# Crossover depth between tunnelling and thermal loss

Consider a model of a charge-trap memory in which a trapped electron has two ways out. It can tunnel to the channel, or heat can lift it into the nitride conduction band. This guide finds the depth at which the two are equally fast, and applies the result at 77 K.

## Setting and conventions

The tunnel oxide has thickness $d$. A trap lies in the nitride at distance $x\ge 0$ from the oxide–nitride interface, and its level is $E_T$ below the nitride conduction edge. The oxide conduction edge is $\Delta$ above that of the nitride. Bands are flat and the motion is one-dimensional. The decay constants of the wave function at the trap energy are

$$k_N=\frac{\sqrt{2m_NE_T}}{\hbar},\qquad k_{ox}=\frac{\sqrt{2m_{ox}(E_T+\Delta)}}{\hbar}.$$

The channel offers empty states at the trap energy. An electron lifted into the nitride band counts as lost. Let $w_t$ and $w_{th}$ be the tunnelling and thermal rates, $t_0$ the prefactor of the tunnelling time, and $\nu$ the prefactor of the thermal rate. The result to derive is

$$\boxed{x_c=\frac{E_T/kT-\ln(\nu t_0)-2k_{ox}d}{2k_N}}$$

with tunnelling faster for $x<x_c$ and thermal emission faster for $x>x_c$.

## Route 1: attempts, detailed balance, equal rates

**Tunnelling.** Let the electron strike the barrier $1/t_0$ times per second. The WKB exponent is twice the integral of the decay constant along the path.

> **Predict:** the path crosses two layers. Do their exponents add, or does the thicker layer alone count?

The integral runs through both layers, so the exponents add:

$$w_t=\frac{1}{t_0}\,e^{-2k_Nx-2k_{ox}d}.$$

**Thermal emission.** Put the trap in equilibrium with the nitride band. Let $c$ be the capture coefficient, $n$ the density of band electrons and $f$ the trap occupation. Detailed balance sets emission equal to capture:

$$w_{th}f=c\,n\,(1-f).$$

For a non-degenerate band with edge $E_c$, effective density of states $N_c$ and Fermi level $E_F$, $n=N_ce^{-(E_c-E_F)/kT}$. For a non-degenerate trap level $E_t=E_c-E_T$, Fermi statistics give $(1-f)/f=e^{(E_t-E_F)/kT}$.

> **Predict:** what happens to $E_F$ in the product?

It cancels, which leaves a property of the trap and the band:

$$w_{th}=cN_c\,e^{-E_T/kT}=\nu\,e^{-E_T/kT},\qquad \nu=cN_c.$$

**Comparison.** The logarithm of the ratio is

$$\ln\frac{w_t}{w_{th}}=\frac{E_T}{kT}-\ln(\nu t_0)-2k_{ox}d-2k_Nx.$$

It falls linearly with $x$, with slope $-2k_N$. Setting it to zero gives $x_c$. To the left of the zero the logarithm is positive and tunnelling is faster; to the right thermal emission is faster.

## Route 2: matrix element, phonon ladder, fate of one electron

This route uses neither WKB nor detailed balance. It asks for the probability that the electron leaves by tunnelling.

**Trap wave function.** Let $s$ be the distance from the trap towards the channel. With amplitude $A$ at the trap,

$$\psi=A\left[e^{-k_Ns}+\rho\,e^{-k_N(2x-s)}\right]\quad(0<s<x),$$

$$\psi=A\,\tau\,e^{-k_Nx}e^{-k_{ox}(s-x)}\quad(s>x).$$

Here the oxide is continued without end. Continuity of $\psi$ and of $\psi'/m$ at $s=x$ requires

$$1+\rho=\tau,\qquad 1-\rho=r\tau,\qquad r=\frac{k_{ox}m_N}{k_Nm_{ox}},$$

so $\tau=2/(1+r)$, which contains neither $x$ nor $d$. The action of the reflected wave back on the trap is dropped, so $A$ is the amplitude of an isolated trap.

**Coupling to the channel.** A channel state with amplitude $B$ at the channel surface decays into the oxide as $\chi=B\,e^{k_{ox}(s-x-d)}$. Bardeen's matrix element, taken at any plane in the oxide, is

$$M=\frac{\hbar^2}{2m_{ox}}\left(\psi\chi'-\chi\psi'\right).$$

> **Predict:** $\psi$ falls with $s$ and $\chi$ rises. Does $M$ depend on the chosen plane?

The two exponentials in $s$ cancel, and the two terms add:

$$M=\frac{\hbar^2k_{ox}}{m_{ox}}\,AB\tau\,e^{-k_Nx-k_{ox}d}.$$

With density $g$ of channel states per energy, the golden rule gives

$$w_t=\frac{2\pi}{\hbar}|M|^2g=\frac{1}{t_0}e^{-2k_Nx-2k_{ox}d},\qquad \frac1{t_0}=\frac{2\pi g}{\hbar}\left|\frac{\hbar^2k_{ox}AB\tau}{m_{ox}}\right|^2.$$

**Climbing the ladder.** Let the trap couple to one harmonic mode with quantum $\varepsilon$, and let $E_T=N\varepsilon$ with integer $N$. The mode stays in thermal equilibrium. Whenever it holds at least $N$ quanta, the electron is released at rate $\nu$.

> **Predict:** the probability of at least $N$ quanta is a ratio of two geometric sums. What remains?

The common factor $1/(1-e^{-\varepsilon/kT})$ cancels:

$$P(n\ge N)=\frac{\sum_{n\ge N}e^{-n\varepsilon/kT}}{\sum_{n\ge0}e^{-n\varepsilon/kT}}=e^{-N\varepsilon/kT}=e^{-E_T/kT}.$$

Hence $w_{th}=\nu e^{-E_T/kT}$.

**Fate.** The electron is still trapped at time $t$ with probability $e^{-(w_t+w_{th})t}$. The probability that it eventually leaves by tunnelling is

$$P_t=\int_0^\infty w_t\,e^{-(w_t+w_{th})t}\,dt=\frac{w_t}{w_t+w_{th}}
=\frac{1}{1+\nu t_0\,e^{2k_Nx+2k_{ox}d-E_T/kT}}.$$

The crossover is the depth where $P_t=1/2$. There the second term of the denominator is 1, so its logarithm vanishes:

$$\ln(\nu t_0)+2k_Nx_c+2k_{ox}d-\frac{E_T}{kT}=0.$$

Solving for $x_c$ gives the boxed formula again. This route also gives the sharpness of the crossover:

$$P_t=\frac{1}{1+e^{2k_N(x-x_c)}}.$$

## A cold cell

Take a model cell with these assumed parameters: $E_T=$ 1.0 eV, $\Delta=$ 1.0 eV, $m_N=$ 0.4 and $m_{ox}=$ 0.5 free-electron masses, $d=$ 3 nm, nitride thickness 6 nm, $\nu=$ 10¹² s⁻¹ and $t_0=$ 10⁻¹⁴ s. Both prefactors are assumed independent of temperature. Then $2k_N=$ 6.48 nm⁻¹ and $2k_{ox}d=$ 30.7.

> **Predict:** cooling from 300 K to 77 K raises $E_T/kT$. Which way does $x_c$ move?

| Temperature (K) | $E_T/kT$ | $x_c$ (nm) | Thermal time $1/w_{th}$ (s) |
|---|---|---|---|
| 300 | 38.7 | 1.94 | 6.30 × 10⁴ |
| 77 | 151 | 19.2 | 2.83 × 10⁵³ |

It moves deeper. At 300 K the crossover lies inside the nitride. At 77 K the formula puts it beyond the far edge, so every trap of this depth in the model layer loses charge mainly by tunnelling.

Dominant does not mean fast. The tunnelling time $1/w_t$ is 0.224 s at the interface and 1.72 × 10¹⁶ s at the far edge, at either temperature.

> **Predict:** at what temperature does $x_c$ just reach the far edge?

Set $x_c=L$, the nitride thickness, and solve for $T$. For a positive denominator,

$$T_L=\frac{E_T}{k\left[\ln(\nu t_0)+2k_{ox}d+2k_NL\right]},$$

which is 178 K here. Below $T_L$, tunnelling dominates throughout the layer. If the formula gives $x_c<0$ instead, thermal emission dominates at every depth.

Setting $x_c=L$ picks out the temperature at which the curve of crossover depth meets the far edge of the nitride, plotted here for the model cell with $E_T=$ 1.0 eV, $d=$ 3 nm and its other parameters also held fixed. Tunnelling is faster below the curve and thermal emission above it. On cooling the curve rises ever more steeply and leaves the layer at $T_L=$ 178 K.

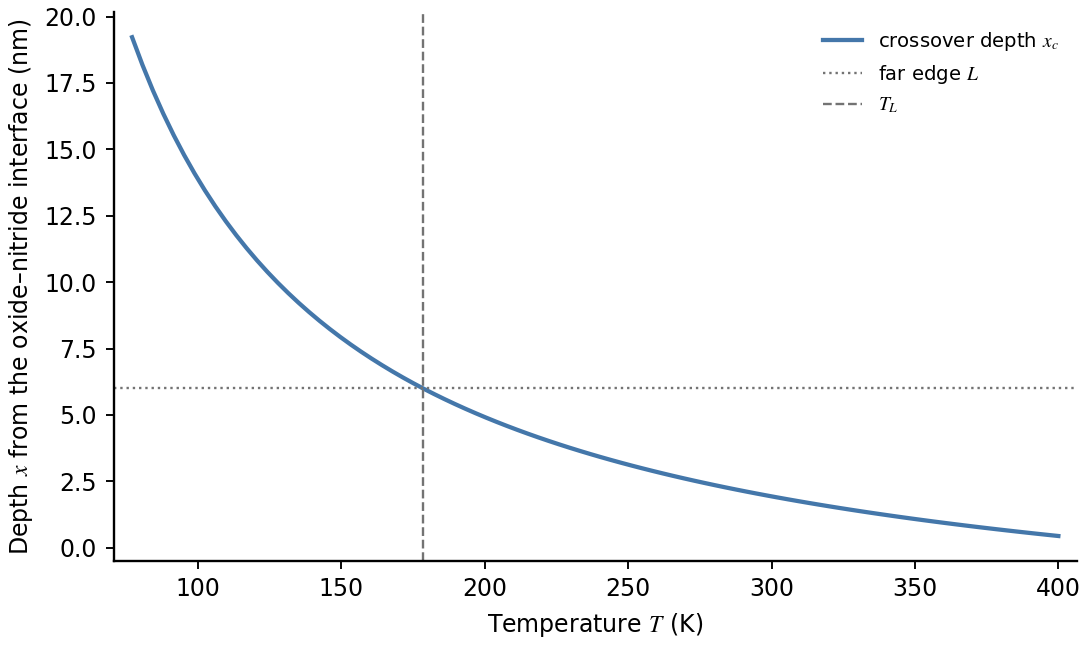

## What each route assumes

**Both routes** assume flat bands, the two loss channels named above, rates constant in time, and no recapture after thermal emission. Tunnelling from thermally raised levels is left out. The prefactors do not depend on $x$.

**Route 1** assumes a WKB exponent with a fixed attempt rate, a non-degenerate nitride band and trap level, and an emission rate per trapped electron that keeps its equilibrium value during retention. Its $\nu$ is $cN_c$.

**Route 2** assumes weak coupling to a continuum of channel states, the amplitude of an isolated trap, and a single equilibrated harmonic mode with $E_T$ a whole number of quanta. Its $\nu$ is the release rate at the top of the ladder, and its $t_0$ contains the interface factor $\tau$.

The routes therefore give the same formula, and the same depth when their values of $\nu t_0$ agree.